# Large-deflection correction to three-point bending of thin dies

A die of width $b$ and thickness $h$ rests on two supports a distance $L$ apart and carries a load $P$ at midspan. When it deflects by $w$, its ends tilt by an angle $\alpha$, and the reactions of frictionless supports tilt with them. Their horizontal components add to the bending moment at the centre, which becomes

$$M_0=\frac{PL}{4}+\frac{Pw}{2}\tan\alpha=\frac{PL}{4}\left[1+6\frac{w^2}{L^2}+O\!\left(\frac{w^4}{L^4}\right)\right].$$

This page derives both forms, finds $\alpha$ as a function of $w/L$ for finite rotations, and converts the moment into a strength.

## 1. Premises and conventions

1. **Die.** The die is a uniform, initially flat and stress-free strip of an isotropic, linearly elastic material with Young's modulus $E$ and Poisson's ratio $\nu$. It bends into a cylindrical shape with no strain across its width. Cross-sections stay plane and normal to the mid-line, and the mid-line does not stretch. Strains are small, while rotations may be finite.
2. **Supports.** The supports are two fixed parallel lines of zero radius at the same height. They are frictionless, and the die is long enough to slide over them without falling off. Its weight is omitted, so the overhanging ends carry no load.
3. **Load.** The load $P$ is a static vertical force spread evenly along the line at midspan. The shape is symmetric about that line and sags without a change in the sign of its curvature, with $0<\alpha<\pi/2$.
4. **Thin-die limit.** In Sections 2 to 5 the forces act on the mid-line, and the stress is the bending stress. Section 6 removes this premise.
5. **Strength.** The die breaks from its lower face at midspan. Its strength is the tensile stress there at the moment of fracture.

By symmetry it is enough to treat the left half. The origin is at the left support, $x$ points towards the centre, and $y$ points downwards. The arc length $s$ is measured along the mid-line from the support, and $\theta(s)$ is the angle of the tangent below the horizontal:

$$\frac{dx}{ds}=\cos\theta,\qquad \frac{dy}{ds}=\sin\theta .$$

At the support $\theta=\alpha$. At the centre $\theta=0$, $x=L/2$ and $y=w$. The curvature $\kappa=-d\theta/ds$ and the bending moment $M$ are positive for sagging.

By premise 1, a fibre at a distance $z$ below the mid-line has the strain $\kappa z$. With no strain across the width, Hooke's law gives it the stress $E'\kappa z$, where $E'=E/(1-\nu^2)$. Multiplying this stress by $z$ and integrating over the cross-section gives the moment, and setting $z=h/2$ gives the stress on the lower face:

$$M=D\kappa,\qquad D=\frac{E'bh^3}{12},\qquad \sigma=\frac{6M}{bh^2}. \tag{1}$$

## 2. Equilibrium of the deflected die

A frictionless support exerts no force along the surface of the die. Its reaction $R$ is therefore normal to the die and leans towards the centre by the angle $\alpha$. The two vertical components together balance the load, which fixes the inward horizontal component $H$:

$$R\cos\alpha=\frac P2,\qquad H=R\sin\alpha=\frac P2\tan\alpha . \tag{2}$$

Cut the die at a point $(x,y)$ between the support and the centre, and take moments about the cut. The vertical component of the reaction has the lever arm $x$. The horizontal component has the lever arm $y$, and because it pushes inwards from above the cut, it also makes the die sag. Hence

$$M=\frac P2\,x+H\,y . \tag{3}$$

At the centre this becomes

$$M_0=\frac{PL}{4}+\frac{Pw}{2}\tan\alpha . \tag{4}$$

Define the relative deflection $\delta=w/L$ and the correction factor $C$, the ratio of $M_0$ to the moment $PL/4$ of an undeflected die:

$$C=\frac{4M_0}{PL}=1+2\delta\tan\alpha . \tag{5}$$

Equations (2) to (5) follow from statics. The elastic law is needed to relate $\alpha$ to $\delta$.

## 3. The leading correction

The term $2\delta\tan\alpha$ is a product of two quantities that vanish with the load. Its leading order follows from the first-order relation between them, which linear theory supplies.

To first order in the slope, $\kappa=-d^2y/dx^2$, and the term $Hy$ drops out of (3). Equations (1) and (3) then give

$$D\frac{d^2y}{dx^2}=-\frac P2\,x .$$

Integrate once with zero slope at $x=L/2$, and again with $y=0$ at $x=0$:

$$\frac{dy}{dx}=\frac{P}{4D}\left(\frac{L^2}{4}-x^2\right),\qquad y=\frac{P}{4D}\left(\frac{L^2x}{4}-\frac{x^3}{3}\right).$$

The slope at the support and the deflection at the centre are

$$\alpha=\frac{PL^2}{16D},\qquad w=\frac{PL^3}{48D}, \tag{6}$$

so that $\alpha=3\delta$ to first order. Substitution into (5) gives

$$M_0\simeq\frac{PL}{4}\left(1+6\,\frac{w^2}{L^2}\right). \tag{7}$$

## 4. The shape at finite rotation

To find the remainder in (7), keep the full geometry. Let $\varphi=\alpha-\theta$ be the angle through which the tangent has turned since the support. It runs from $0$ to $\alpha$, and $\kappa=d\varphi/ds$. Differentiate (3) along the arc and use (1) and (2):

$$D\frac{d^2\varphi}{ds^2}=R\cos\alpha\cos\theta+R\sin\alpha\sin\theta=R\cos\varphi .$$

Multiply by $d\varphi/ds$ and integrate from the support. There $\varphi=0$, and the curvature vanishes because (3) gives $M=0$. The result is

$$\frac D2\left(\frac{d\varphi}{ds}\right)^2=R\sin\varphi .$$

Premise 3 selects the positive root:

$$\frac{d\varphi}{ds}=\frac{\sqrt{\sin\varphi}}{\ell},\qquad \ell=\sqrt{\frac{D}{2R}} . \tag{8}$$

The curvature rises with $\varphi$, so the moment and the bending stress are largest at the centre.

The half-span and the deflection are the integrals of $\cos\theta$ and $\sin\theta$ along the arc. With $ds=\ell\,d\varphi/\sqrt{\sin\varphi}$ they read

$$\frac L2=\ell\int_0^\alpha\frac{\cos(\alpha-\varphi)}{\sqrt{\sin\varphi}}\,d\varphi=\ell A,\qquad w=\ell\int_0^\alpha\frac{\sin(\alpha-\varphi)}{\sqrt{\sin\varphi}}\,d\varphi=\ell B .$$

Expand the numerators with the addition theorems. The integral of $\cos\varphi/\sqrt{\sin\varphi}$ is $2\sqrt{\sin\alpha}$, and the other integral is denoted by $J$:

$$J=\int_0^\alpha\sqrt{\sin\varphi}\,d\varphi,$$

$$A=2\sqrt{\sin\alpha}\,\cos\alpha+J\sin\alpha,\qquad B=2\sin^{3/2}\alpha-J\cos\alpha . \tag{9}$$

The fixed span sets $\ell=(L/2)/A$. Equations (2) and (8) give $P=D\cos\alpha/\ell^2$, and (1) and (8) give $M_0=D\sqrt{\sin\alpha}/\ell$. Eliminating $\ell$ leaves the solution with $\alpha$ as its parameter:

$$\delta=\frac12\frac{B}{A},\qquad \frac{PL^2}{D}=4(\cos\alpha)\,A^2,\qquad \frac{M_0L}{D}=2\sqrt{\sin\alpha}\,A. \tag{10}$$

The last two relations give $C=2\sqrt{\sin\alpha}/(A\cos\alpha)$. This agrees with (5), because (9) implies $A\cos\alpha+B\sin\alpha=2\sqrt{\sin\alpha}$.

A given deflection belongs to a single end angle. Differentiating (9) gives $dB/d\alpha=A$ and $dA/d\alpha=1/\sqrt{\sin\alpha}-B$. Together with $A^2+B^2=4\sin\alpha+J^2$, these yield

$$\frac{d\delta}{d\alpha}=\frac{1}{A^2}\left(\sin\alpha+\frac{J^2}{2}+\frac{J\cos\alpha}{2\sqrt{\sin\alpha}}\right)>0 .$$

The first relation in (10) can therefore be inverted. It contains no elastic constant, so **the correction factor is a function of $w/L$ alone**.

The length of die between the supports follows from (8):

$$S=\frac LA\int_0^\alpha\frac{d\varphi}{\sqrt{\sin\varphi}} . \tag{11}$$

Premise 2 requires a die longer than $S$.

## 5. Expansion and consequences for strength

For small angles $\sqrt{\sin\varphi}=\varphi^{1/2}(1-\varphi^2/12+\dots)$. Here and below, the dots stand for terms of fourth and higher order within the bracket. Integration term by term gives

$$J=\tfrac23\alpha^{3/2}\left(1-\tfrac1{28}\alpha^2+\dots\right).$$

Insert this into (9) and expand the sines and cosines:

$$A=\alpha^{1/2}\left[2\left(1-\tfrac7{12}\alpha^2\right)+\tfrac23\alpha^2+\dots\right]=2\alpha^{1/2}\left(1-\tfrac14\alpha^2+\dots\right),$$

$$B=\alpha^{3/2}\left[2\left(1-\tfrac14\alpha^2\right)-\tfrac23\left(1-\tfrac{15}{28}\alpha^2\right)+\dots\right]=\tfrac43\alpha^{3/2}\left(1-\tfrac3{28}\alpha^2+\dots\right).$$

Their ratio gives $\delta=\tfrac13\alpha\,(1+\tfrac17\alpha^2+\dots)$. Inverting this series and using $\tan\alpha=\alpha(1+\tfrac13\alpha^2+\dots)$ gives

$$\alpha=3\delta\left(1-\tfrac97\delta^2+\dots\right),\qquad \tan\alpha=3\delta\left(1+\tfrac{12}7\delta^2+\dots\right).$$

Equation (5) now becomes

$$C=1+6\delta^2+\tfrac{72}{7}\delta^4+O(\delta^6). \tag{12}$$

This confirms (7) and supplies the first term that it omits.

**Stress from the load.** By (1) and (5), the stress on the lower face at midspan is

$$\sigma_0=C\,\sigma_P,\qquad \sigma_P=\frac{3PL}{2bh^2}, \tag{13}$$

where $\sigma_P$ is the linear formula. Equation (5) gives $C>1$ for every state allowed by premise 3. In the thin-die limit, the linear formula therefore **underestimates the strength at a given fracture load**, by the fraction $1-1/C$ of the strength.

**Stress from the deflection.** Eliminating $P$ from $\sigma_P$ with (6) gives a second linear formula, $\sigma_w=6E'hw/L^2$. The last relation in (10) expands to

$$\frac{M_0L}{D}=4\alpha\left(1-\tfrac13\alpha^2+\dots\right)=12\delta\left(1-\tfrac{30}7\delta^2+\dots\right),$$

and (1) turns this into

$$\sigma_0=\sigma_w\left(1-\tfrac{30}7\delta^2+\dots\right). \tag{14}$$

To this order, the linear formula based on the deflection overestimates the stress. The two signs differ because the load needed for a given deflection falls below its linear value. The second relation in (10) gives

$$\frac{PL^2}{D}=16\alpha\left(1-\alpha^2+\dots\right)=48\delta\left(1-\tfrac{72}7\delta^2+\dots\right),$$

and this reduction outweighs the gain $6\delta^2$ in the moment per unit load.

## 6. Finite thickness

Now drop premise 4, and let $w$ be the downward travel of the centre from its unloaded position. The supports touch the lower face. Each reaction acts along the normal and so meets the mid-line at a point $(h/2)\sin\alpha$ inside the support and $(h/2)\cos\alpha$ above it. Between these two points the mid-line obeys the thin-die equations for finite rotation, with the span and sag

$$L'=L-h\sin\alpha,\qquad w'=w-\frac h2(1-\cos\alpha).$$

The end angle is then the solution of

$$\frac{w'}{L'}=\frac12\frac{B}{A}. \tag{15}$$

Putting $L'$ and $w'$ into (4), the terms in $h\sin\alpha$ cancel and leave

$$M_0=\frac{PL}{4}+\frac P2\left(w-\frac h2\right)\tan\alpha .$$

The central cross-section is vertical, so it also carries $H$ as a compressive normal force. This adds the uniform stress $-H/(bh)$ to the bending stress $6M_0/(bh^2)$. Dividing the sum by $\sigma_P$ gives

$$\frac{\sigma_0}{\sigma_P}=1+\frac{2w-\tfrac43h}{L}\tan\alpha\simeq1+6\frac{w^2}{L^2}-4\frac{hw}{L^2}. \tag{16}$$

The last form uses $\tan\alpha\simeq3w/L$ and holds to second order in $w/L$ and $h/L$ together. The first form shows that, under premises 1 to 3 and 5, the linear formula underestimates the strength when $w>2h/3$. Equation (16) reduces to (13) as $h/L\to0$ at fixed $w/L$.

## 7. Numerical illustration

A glass die of thickness 50 µm lies on a span of 5 mm and breaks at a central deflection of 0.6 mm. The model die has an assumed width of 4 mm, an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.2. The load and stresses below belong to this model. The correction factors do not depend on the three assumed values.

The relative deflection is 0.12. Solving the first relation in (10) gives an end angle of 0.3536 rad, or 20.3°, against 0.360 rad from the first-order relation $\alpha=3\delta$. By (11), the die must be longer than 5.17 mm.

| Evaluation | $\sigma_0/\sigma_P$ |
|---|---|
| Linear formula | 1 |
| Thin die, leading order, Eq. (7) | 1.0864 |
| Thin die, through fourth order, Eq. (12) | 1.0885 |
| Thin die, finite rotation, Eqs. (5) and (10) | 1.0886 |
| Finite thickness, second-order form of Eq. (16) | 1.0816 |
| Finite thickness, finite rotation, Eqs. (15) and (16) | 1.0837 |

In the thin-die limit, (10) gives a fracture load of 0.606 N, and (2) gives an inward force of 0.112 N at each support. The strength from (13) is 494 MPa. The linear formula based on the deflection gives the higher value 525 MPa, and the linear formula based on the load gives the lower value 454 MPa.

At the given deflection, the linear formula based on the load thus underestimates the strength by 8.1 % in the thin-die limit, and by 7.7 % when the thickness is included.

The excess over the linear formula grows almost as the square of the deflection: plotted against $w/L$, the thin-die ratio $\sigma_0/\sigma_P$ from (5) and (10) follows the parabola of (7) at first and then rises gradually above it. Including the thickness through (15) and (16), with $h/L$ held at 0.010, lowers the curve only slightly. The vertical line marks the fracture of the glass die at $w/L$ = 0.12.

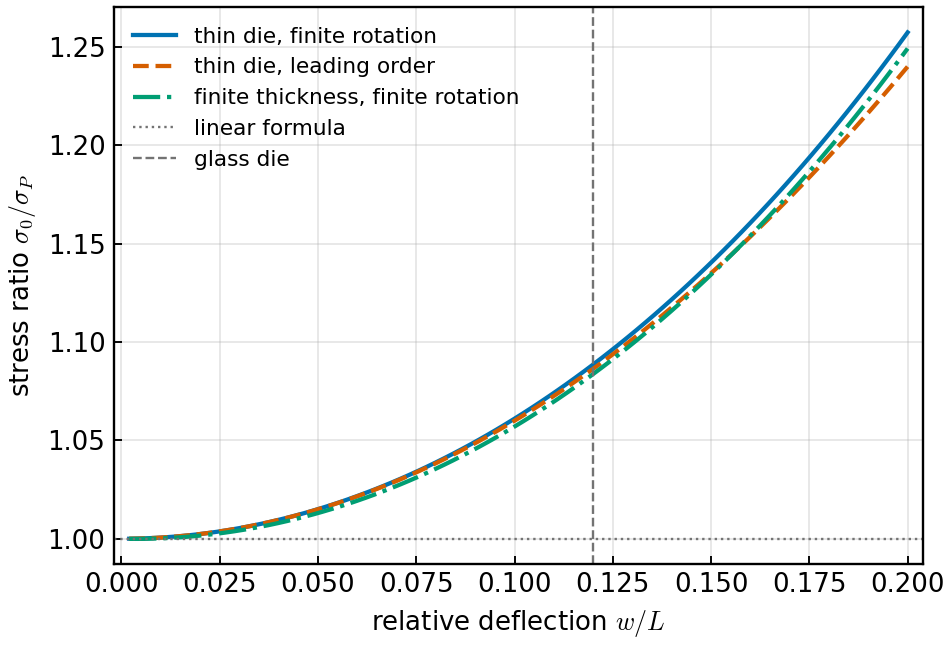

